Deep profile after drive-in with an evaporating surface

A shallow dopant layer is driven into a wafer while its surface loses every dopant atom that reaches it. This guide derives the shape of the late profile and the dose that survives. At each "Predict" prompt, stop and commit to an answer before reading on.

1. Premises and conventions

The depth x is measured inward from a flat surface at x = 0, and the wafer is treated as the half-space x > 0. The dopant concentration N(x,t) obeys

∂N/∂t = D ∂²N/∂x².

The diffusivity D may vary with time, but it does not depend on depth or on concentration. Time t starts at the beginning of the drive-in. The budget of the drive-in is

T = ∫ D dt, which is Dt for constant D.

T is an area, not a temperature. Since dT = D dt, the diffusion equation becomes

∂N/∂T = ∂²N/∂x².

The evaporating surface is expressed by N(0,T) = 0 for T > 0. The initial profile f(x) = N(x,0) is non-negative, bounded and continuous for x > 0, and these three integrals over 0 < x < ∞ are finite:

Q₀ = ∫ f dx, the initial dose per area,
M = ∫ x f dx, the initial first moment,
M₃ = ∫ x³ f dx, the initial third moment.

We take M > 0 and seek the solution that stays bounded, which is unique.

2. Building the surface condition into the solution

Without a surface, a unit source at depth zero spreads into the Gaussian

G(z) = exp(−z²/(4T)) / (2√(πT)).

Predict: which second source must be added to a unit source at depth y so that the concentration at x = 0 stays zero?

The answer is a source of strength −1 at −y. At x = 0 both contributions have the same magnitude and opposite signs. The response to a unit source at y is therefore

K(x,y) = G(x − y) − G(x + y).

The equation is linear, so the responses to all layers of the initial profile add:

N(x,T) = ∫ f(y) K(x,y) dy, with y from 0 to ∞.   (A)

This satisfies the diffusion equation because G does. It vanishes at x = 0 because G is even. As T → 0 the first Gaussian reproduces f(x) at each x > 0, while the image contributes nothing there.

3. Which property of the initial layer is remembered?

Predict: dose leaves through the surface. Is there another integral of the profile that stays constant?

Try the first moment of K. As a function of x, K is odd, so xK is even, and its integral over the half-space is half its integral over the whole line:

∫₀^∞ x K dx = (1/2) ∫ x [G(x − y) − G(x + y)] dx = (1/2)[y − (−y)] = y.

The two Gaussians have unit area and centres at y and −y, which gives the last step. Multiplying by f(y) and integrating over y yields

∫₀^∞ x N(x,T) dx = M for every T.

The surface removes dopant at x = 0, where the weight x is zero. The first moment is conserved even though the dose is not, so M is the natural candidate for the amplitude of the late profile.

4. Expanding for a shallow initial layer

At late times the Gaussian width, proportional to √T, is large compared with the depths y at which f is concentrated. That suggests expanding K in powers of y at fixed x.

Predict: which powers of y appear?

Exchanging y and −y reverses the sign of K. Hence K is odd in y, and its value and second derivative vanish at y = 0. Taylor's theorem gives

K(x,y) = y K_y(x,0) + (y³/6) K_yyy(x,η), with 0 < η < y.   (B)

Subscripts denote derivatives with respect to y. For the first term,

K_y(x,y) = −G′(x − y) − G′(x + y),
K_y(x,0) = −G′(x) − G′(x).

Since G′(x) = −x G(x)/(2T),

K_y(x,0) = x G(x)/T = x exp(−x²/(4T)) / (2√π T^(3/2)).

Insert the first term of (B) into (A). The factor y turns the integral over f into M, and the late profile follows:

N_L(x,T) = M x exp(−x²/(4T)) / (2√π T^(3/2)).   (C)

Check its first moment. With ∫₀^∞ x² exp(−x²/(4T)) dx = 2√π T^(3/2), the first moment of N_L is M, in agreement with section 3.

5. Where is the peak?

Predict: if the drive-in budget is multiplied by four, what happens to the depth of the peak and to its concentration?

Differentiating (C) gives a factor 1 − x²/(2T), so the peak lies at

x_p = √(2T).

Substitution gives the peak concentration

N_p = M exp(−1/2) / (√(2π) T).

Four times the budget doubles the depth of the peak and reduces its concentration to one quarter.

6. What does "late" mean?

The remainder in (B) tells us. Differentiating K three times gives

K_yyy(x,η) = −G‴(x − η) − G‴(x + η).

Write v = z/√(2T). Then

G‴(z) = (3v − v³) exp(−v²/2) / (4√(2π) T²).

We need the largest magnitude of (3v − v³) exp(−v²/2). Its derivative vanishes when v⁴ − 6v² + 3 = 0, so v² = 3 − √6 or v² = 3 + √6. Comparing the two magnitudes shows that the first root gives the larger one,

A = √6 √(3 − √6) exp(−(3 − √6)/2) = 1.38.

Thus |K_yyy| ≤ A/(2√(2π) T²). Multiplying by y³/6 and integrating with f gives, at every depth,

|N − N_L| ≤ A M₃ / (12√(2π) T²).

Predict: how should this error be compared with the profile, given that both fall as T grows?

Divide by the peak concentration N_p:

|N − N_L| / N_p ≤ A exp(1/2) M₃ / (12 M T).   (D)

The right side tends to zero as T → ∞. Measured against its own peak, the true profile therefore approaches (C) uniformly in depth. "Late" means T much larger than M₃/M, the squared depth scale of the initial layer. The bound compares the error with the peak concentration; it does not bound the relative error in the far tail.

7. The dose that survives

First integrate the late profile:

Q_L = ∫₀^∞ N_L dx = TM/(√π T^(3/2)) = M/√(πT).

A small error at each depth does not by itself guarantee a small error in an integral over infinite depth. We therefore derive the dose separately from (A).

For one source at y, shift the variable in each Gaussian:

∫₀^∞ K dx = ∫ G(z) dz from −y to y = erf(y/(2√T)).

Hence the true dose is

Q(T) = ∫₀^∞ f(y) erf(y/(2√T)) dy.   (E)

Predict: what does the error function become when its argument is small?

Start from 1 − w² ≤ exp(−w²) ≤ 1 and integrate from w = 0 to u. For u ≥ 0 this gives

(2/√π)(u − u³/3) ≤ erf(u) ≤ (2/√π)u.

Set u = y/(2√T) and insert both sides into (E):

Q_L [1 − M₃/(12MT)] ≤ Q(T) ≤ Q_L.

The ratio Q/Q_L tends to 1 as T → ∞, so the late dose is M/√(πT).

There is a useful way to read this. Let d = M/Q₀ be the mean depth of the initial layer. The late retained fraction is

Q_L/Q₀ = d/√(πT).

For two layers of equal dose driven with the same late budget, the one with twice the mean depth retains twice the dose.

8. An erfc predeposition

Now let the shallow layer come from a predeposition at constant surface concentration N_s into initially dopant-free material. Let T₁ be the predeposition budget, the time integral of the diffusivity during that step. The profile is

f(x) = N_s erfc(x/(2√T₁)).

It equals N_s at x = 0, tends to zero at each x > 0 as T₁ → 0, and satisfies the diffusion equation: its derivative with respect to T₁ and its second derivative with respect to x are both N_s x exp(−x²/(4T₁))/(2√π T₁^(3/2)).

The surface condition then changes to N = 0, and T counts the drive-in alone.

Predict: does M grow as √T₁ or as T₁?

With u = x/(2√T₁), integration by parts gives

∫₀^∞ uⁿ erfc(u) du = [2/((n + 1)√π)] ∫₀^∞ u^(n+1) exp(−u²) du.

The values for n = 0, 1 and 3 are 1/√π, 1/4 and 3/16. Restoring the powers of 2√T₁,

Q₀ = 2N_s √(T₁/π),
M = N_s T₁,
M₃ = 3N_s T₁².

The dose grows as √T₁, while the first moment grows as T₁. The late profile becomes

N_L = N_s T₁ x exp(−x²/(4T)) / (2√π T^(3/2)),

and its retained fraction is

Q_L/Q₀ = [N_s T₁/√(πT)] / [2N_s √(T₁/π)] = (1/2)√(T₁/T).   (F)

Since M₃/M = 3T₁, bound (D) becomes

|N − N_L|/N_p ≤ κ T₁/T, with κ = A exp(1/2)/4 = 0.569.

9. Checking the fraction at any budget

For this initial profile the dose integral has a closed form. Let s = √(T₁/T) and let F be the true retained fraction. Equation (E), divided by Q₀, reads

F(s) = √π ∫₀^∞ erfc(u) erf(su) du.

Predict: which operation removes the error function containing s?

Differentiate with respect to s:

dF/ds = 2 ∫₀^∞ u exp(−s²u²) erfc(u) du.

The factor u exp(−s²u²) is half the derivative of [1 − exp(−s²u²)]/s² with respect to u. Integrating by parts, with vanishing boundary terms, gives

dF/ds = (1/s²)(2/√π) ∫₀^∞ [1 − exp(−s²u²)] exp(−u²) du
= (1/s²)[1 − 1/√(1 + s²)].

The function (√(1 + s²) − 1)/s has this derivative and tends to zero as s → 0. F also tends to zero there, so

F = (√(1 + s²) − 1)/s = √(1 + T/T₁) − √(T/T₁).   (G)

At T = 0 this gives F = 1: the full dose is present when the drive-in begins. For T > 0, multiplying and dividing by √(1 + s²) + 1 gives

F = s/[√(1 + s²) + 1] < (1/2)s.

As s → 0 the square root tends to 1, and (F) is recovered. At finite budget the late formula slightly or strongly overestimates the retained dose, depending on s; formula (G) gives the amount.

10. Turning the result into a recipe

Suppose a recipe prescribes the peak depth x_p and peak concentration N_p.

Predict: which of the two fixes the drive-in budget?

The depth does:

T = (1/2)x_p².

The concentration then fixes the required first moment:

M = √(2π) exp(1/2) N_p T.

For a chosen N_s, the predeposition budget is T₁ = M/N_s. Finally, the ratio T₁/T must be small enough for the error bound κT₁/T to meet the tolerance of the design.

11. Numerical illustration: antimony in germanium during a vacuum drive-in

Consider a model antimony layer in germanium. Its predeposition lasts 600 s with an assumed diffusivity of 10⁻¹³ cm²/s and an assumed surface concentration of 10¹⁹ cm⁻³. The vacuum drive-in lasts 3600 s with an assumed diffusivity of 10⁻¹² cm²/s. The surface condition N = 0 holds throughout the drive-in. The results belong to this model.

The two budgets are

T₁ = 6.00 × 10⁻¹¹ cm²,
T = 3.60 × 10⁻⁹ cm²,
T/T₁ = 60.

The predeposition supplies Q₀ = 8.74 × 10¹³ cm⁻² and M = 6.00 × 10⁸ cm⁻¹.

Predict: will more or less than one tenth of the dose survive?

Equation (F) gives a retained fraction of 6.45 %, less than one tenth. The closed form (G) gives 6.43 %. The late formula leaves a dose of 5.64 × 10¹² cm⁻², and the closed form leaves 5.62 × 10¹² cm⁻².

The late profile peaks at x_p = 849 nm with N_p = 4.03 × 10¹⁶ cm⁻³. To test its shape, set ξ = x/√(2T) and evaluate (A) without expanding it:

N/N_s = (s/√π) ∫₀^∞ erfc(u) [exp(−(ξ/√2 − su)²) − exp(−(ξ/√2 + su)²)] du.

In the same variable the late formula is N_L/N_s = s² ξ exp(−ξ²/2)/√(2π). At three depths the two give:

ξ = 1/2, x = 424 nm: N_L = 2.934 × 10¹⁶ cm⁻³, full integral 2.901 × 10¹⁶ cm⁻³.
ξ = 1, x = 849 nm: N_L = 4.033 × 10¹⁶ cm⁻³, full integral 4.000 × 10¹⁶ cm⁻³.
ξ = 2, x = 1700 nm: N_L = 1.800 × 10¹⁶ cm⁻³, full integral 1.807 × 10¹⁶ cm⁻³.

The late formula lies above the full integral at the first two depths and below it at the third. All three differences lie within the derived bound, which here is 0.948 % of the peak concentration.

The step from the full integral (A) to the late profile (C) is drawn here for the erfc layer, at drive-in budgets T/T₁ of 1, 5 and 60. T₁ is held fixed, and each concentration is divided by the late peak value N_p for its own T. At the smallest budget the full profile lies clearly below the late formula around the peak and above it in the deep tail, while at the largest the two nearly coincide.

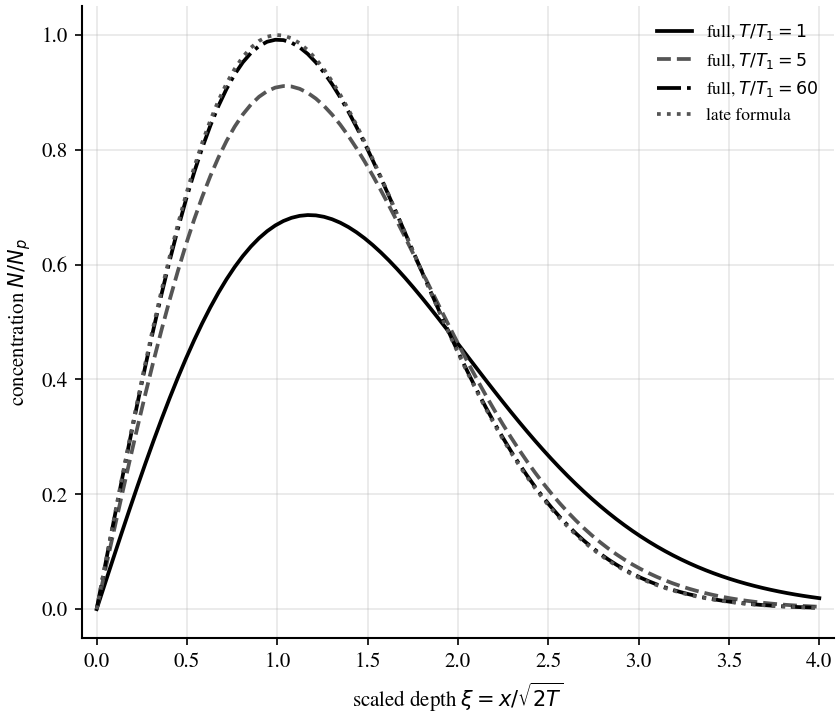

